Appendix: Slope of a two-phase line in a potential diagram

1. Statement and conventions

The energy U of a homogeneous phase with c components is a function of c + 2 extensive quantities X: the entropy S, the volume V and the numbers of atoms N_a. The potential conjugate to X_i is Y_i = ∂U/∂X_i. The conjugate pairs are therefore (S, T), (V, −p) and (N_a, μ_a), with the minus sign of p as part of the convention.

Two phases α and β in equilibrium share the values of all c + 2 potentials. Let c − 1 potentials be held fixed, and let i, j and k label the three that remain. With Δ denoting the value in β minus the value in α, the line of two-phase equilibrium in the plane of Y_j and Y_i has the slope

dY_i/dY_j = −Δ(X_j/X_k) / Δ(X_i/X_k).  (1)

It is required that X_k is nonzero in both phases and that Δ(X_i/X_k) is nonzero. For a binary system A–B at fixed p, the choice Y_i = μ_B, Y_j = T, Y_k = μ_A gives

dμ_B/dT = −Δ(S/N_A) / Δ(N_B/N_A),

where N_A is the number of A atoms.

The boundary between TiN and TiO₂ at fixed T serves as the application. The system Ti–N–O has five potentials. T and the pressure p on the solids are fixed, and μ_N, μ_O and μ_Ti remain. Both solids are taken as stoichiometric, and other phases of the system are left out of account.

The axes are log p(N₂) and log p(O₂), with log to base 10. Here p(N₂) is a measure of μ_N: it is the pressure of pure ideal N₂ gas at temperature T whose chemical potential per molecule is 2μ_N. With a standard pressure p°,

μ_N = ½[μ°(N₂, T) + k_B T ln(p(N₂)/p°)],

and μ_O is related to p(O₂) in the same way. At fixed T each differential dμ is ½ k_B T ln 10 times the differential of the logarithm, so that

d log p(N₂) / d log p(O₂) = dμ_N/dμ_O.  (2)

2. First derivation: elimination between two Gibbs–Duhem relations

U is homogeneous of first degree in the X: a phase enlarged by a factor λ at fixed potentials has λ times the energy. Euler's theorem then gives U = Σ Y_i X_i, with the sum over all c + 2 pairs. Its differential is

dU = Σ Y_i dX_i + Σ X_i dY_i.

The definition of the potentials gives dU = Σ Y_i dX_i. Subtraction leaves the Gibbs–Duhem relation Σ X_i dY_i = 0, which holds for each phase separately.

Along the two-phase line the potentials of α and β remain equal, so their changes dY are equal too. The fixed potentials drop out of the sums. Division by X_k in each phase gives

(X_i/X_k)^α dY_i + (X_j/X_k)^α dY_j + dY_k = 0,
(X_i/X_k)^β dY_i + (X_j/X_k)^β dY_j + dY_k = 0.

The term dY_k has the same coefficient in both lines. Subtracting the first from the second eliminates it:

Δ(X_i/X_k) dY_i + Δ(X_j/X_k) dY_j = 0.

Division by Δ(X_i/X_k) dY_j yields equation (1).

Application. In a phase of fixed composition the numbers of atoms cannot be varied one by one. The Gibbs–Duhem relation is then replaced by the condition of equilibrium for the formula unit. With g the Gibbs energy per formula unit,

g(TiN) = μ_Ti + μ_N,  g(TiO₂) = μ_Ti + 2μ_O.

At fixed T and p both g are constant, so

dμ_Ti + dμ_N = 0,  dμ_Ti + 2 dμ_O = 0.

These have the form of the two relations above, with X_k = N_Ti. For α = TiN and β = TiO₂ the differences are Δ(N_N/N_Ti) = 0 − 1 = −1 and Δ(N_O/N_Ti) = 2 − 0 = 2. Hence dμ_N/dμ_O = −2/(−1) = 2, and by equation (2)

d log p(N₂) / d log p(O₂) = 2.  (3)

On the boundary, a tenfold p(O₂) goes with a p(N₂) larger by the factor 10².

3. Second derivation: a Maxwell relation and the lever rule

Consider now the whole two-phase system. Its extensive quantities are sums over the two phases, X_i = X_i^α + X_i^β, and the contribution of the interface is left out. Define

Φ = U − Y_j X_j − Σ' Y_l X_l,

where the primed sum runs over the c − 1 fixed potentials. At fixed Y_l and fixed X_k,

dΦ = Y_i dX_i − X_j dY_j.

Thus Φ is a function of X_i and Y_j with ∂Φ/∂X_i = Y_i and ∂Φ/∂Y_j = −X_j. Equality of the mixed second derivatives gives the Maxwell relation

(∂Y_i/∂Y_j) at fixed X_i, X_k = −(∂X_j/∂X_i) at fixed Y_j, X_k.  (4)

The left side. As long as both phases are present, the state lies on the two-phase line, where Y_i is a function of Y_j alone. The left side is therefore the slope dY_i/dY_j of that line.

The right side. At fixed Y_j the point on the line does not move, and the ratios X_i/X_k and X_j/X_k of each phase keep their values. A change of X_i then changes the amounts of the phases. Let ξ be the part of X_k that is in β. The part X_k − ξ is in α, so that

X_i = X_k (X_i/X_k)^α + ξ Δ(X_i/X_k),
X_j = X_k (X_j/X_k)^α + ξ Δ(X_j/X_k).

Here X_i/X_k with a superscript is the ratio within one phase, and the prefactor X_k is the total. Both sums are linear in ξ, and their derivatives with respect to ξ have the ratio

∂X_j/∂X_i = Δ(X_j/X_k) / Δ(X_i/X_k).

Insertion in equation (4) yields equation (1).

Application. Take one Ti atom in total, and let n be the number of N atoms per Ti atom in the whole system. Then the fraction n of the Ti is in TiN and the fraction 1 − n is in TiO₂. The system holds 2(1 − n) O atoms, a number that falls by 2 for each N atom added. Equation (4) turns this into dμ_N/dμ_O = −(−2) = 2.

The potential can also be written out. With T, p and μ_O as controlled potentials,

Φ = n g(TiN) + (1 − n)[g(TiO₂) − 2μ_O],

μ_N = ∂Φ/∂n = g(TiN) − g(TiO₂) + 2μ_O.

The derivative with respect to μ_O is 2, in agreement with equation (3). The Gibbs energies of the solids set the position of the line, and the numbers of atoms set its slope.

4. Check on a line that bends

Equation (1) also holds where the composition of a phase changes along the line. A model nitride TiN_x shows this. It has one N site per Ti atom, and each site is filled or empty independently of the others. Let g₀ be the Gibbs energy per Ti atom with all sites empty, and ε the change on filling one site. The sum over the two states of a site is 1 + z with z = exp[(μ_N − ε)/(k_B T)], so

μ_Ti = g₀ − k_B T ln(1 + z),  x = −∂μ_Ti/∂μ_N = z/(1 + z).

Since μ_N contains ½ k_B T ln p(N₂), z = [p(N₂)/P₀]^½, where P₀ is the pressure at which half the sites are filled. Stoichiometric TiO₂ has μ_Ti = g(TiO₂) − 2μ_O, and 2μ_O contains k_B T ln p(O₂). Equating the two values of μ_Ti gives 1 + z = r with r = p(O₂)/P₁, where P₁ is a constant at fixed T and p. The line is therefore

p(N₂) = P₀ (r − 1)²,  r > 1.

Direct differentiation gives the slope 2r/(r − 1). On the line x = (r − 1)/r, so this slope equals 2/x. Equation (1) gives the same: −(2 − 0)/(0 − x) = 2/x.

At an assumed r = 25 the model nitride has x = 0.960, and the slope is 2.08. Over the next decade of p(O₂), log p(N₂) rises by 2.032. As r grows without bound, x tends to 1 and the slope tends to the value 2 of equation (3).

How does the two-phase line of the model nitride bend towards the constant slope 2? The plot shows p(N₂)/P₀ = (r − 1)² against r at fixed T and p, with both axes logarithmic, together with the straight line r². The line of the model nitride rises steeply near r = 1, where few sites are filled, and approaches the straight line from below as r grows.

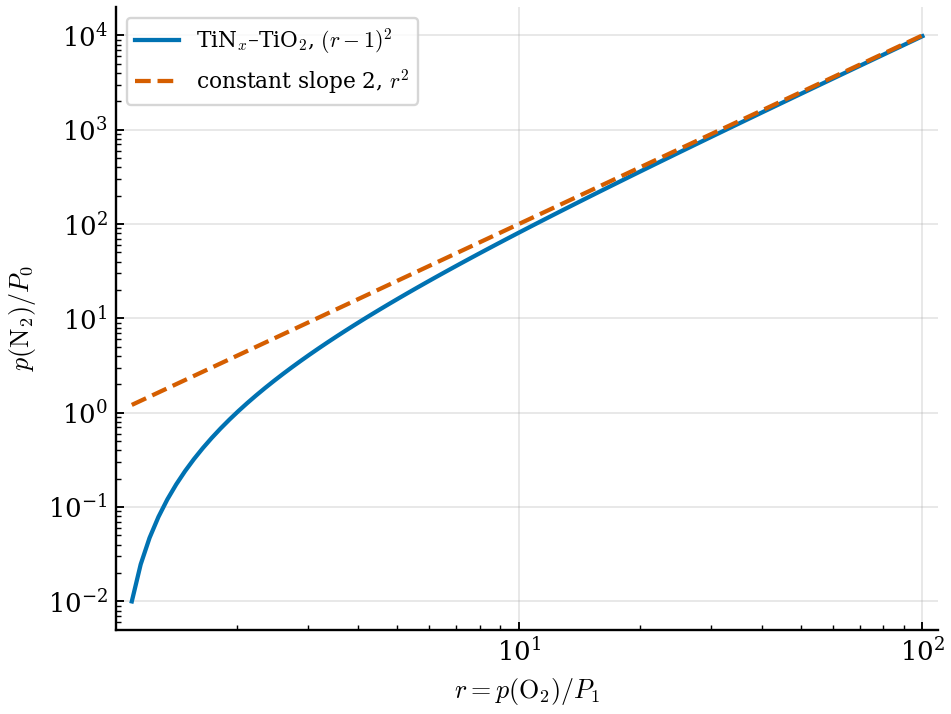

5. What each route assumes

Both routes assume full equilibrium between the phases, with every potential equal on the two sides, and both leave out the energy of the interface. Both require a nonzero X_k in each phase and a nonzero Δ(X_i/X_k).

The first route assumes that the energy of each phase is homogeneous of first degree, which supplies the Euler sum and the Gibbs–Duhem relation. For a phase of fixed composition it uses the equilibrium condition of the formula unit instead. The amounts of the two phases do not enter.

The second route assumes that both phases are present in finite amounts, that their extensive quantities add, and that Φ has equal mixed second derivatives there. It further assumes that the ratios within each phase are fixed by the point on the line, whatever the amount of the phase. It uses neither the Euler sum nor the Gibbs–Duhem relation.

The slope 2 in equation (3) rests on three further premises: fixed T and p, stoichiometric TiN and TiO₂, and the ideal-gas relation between the chemical potentials and the pressures on the axes.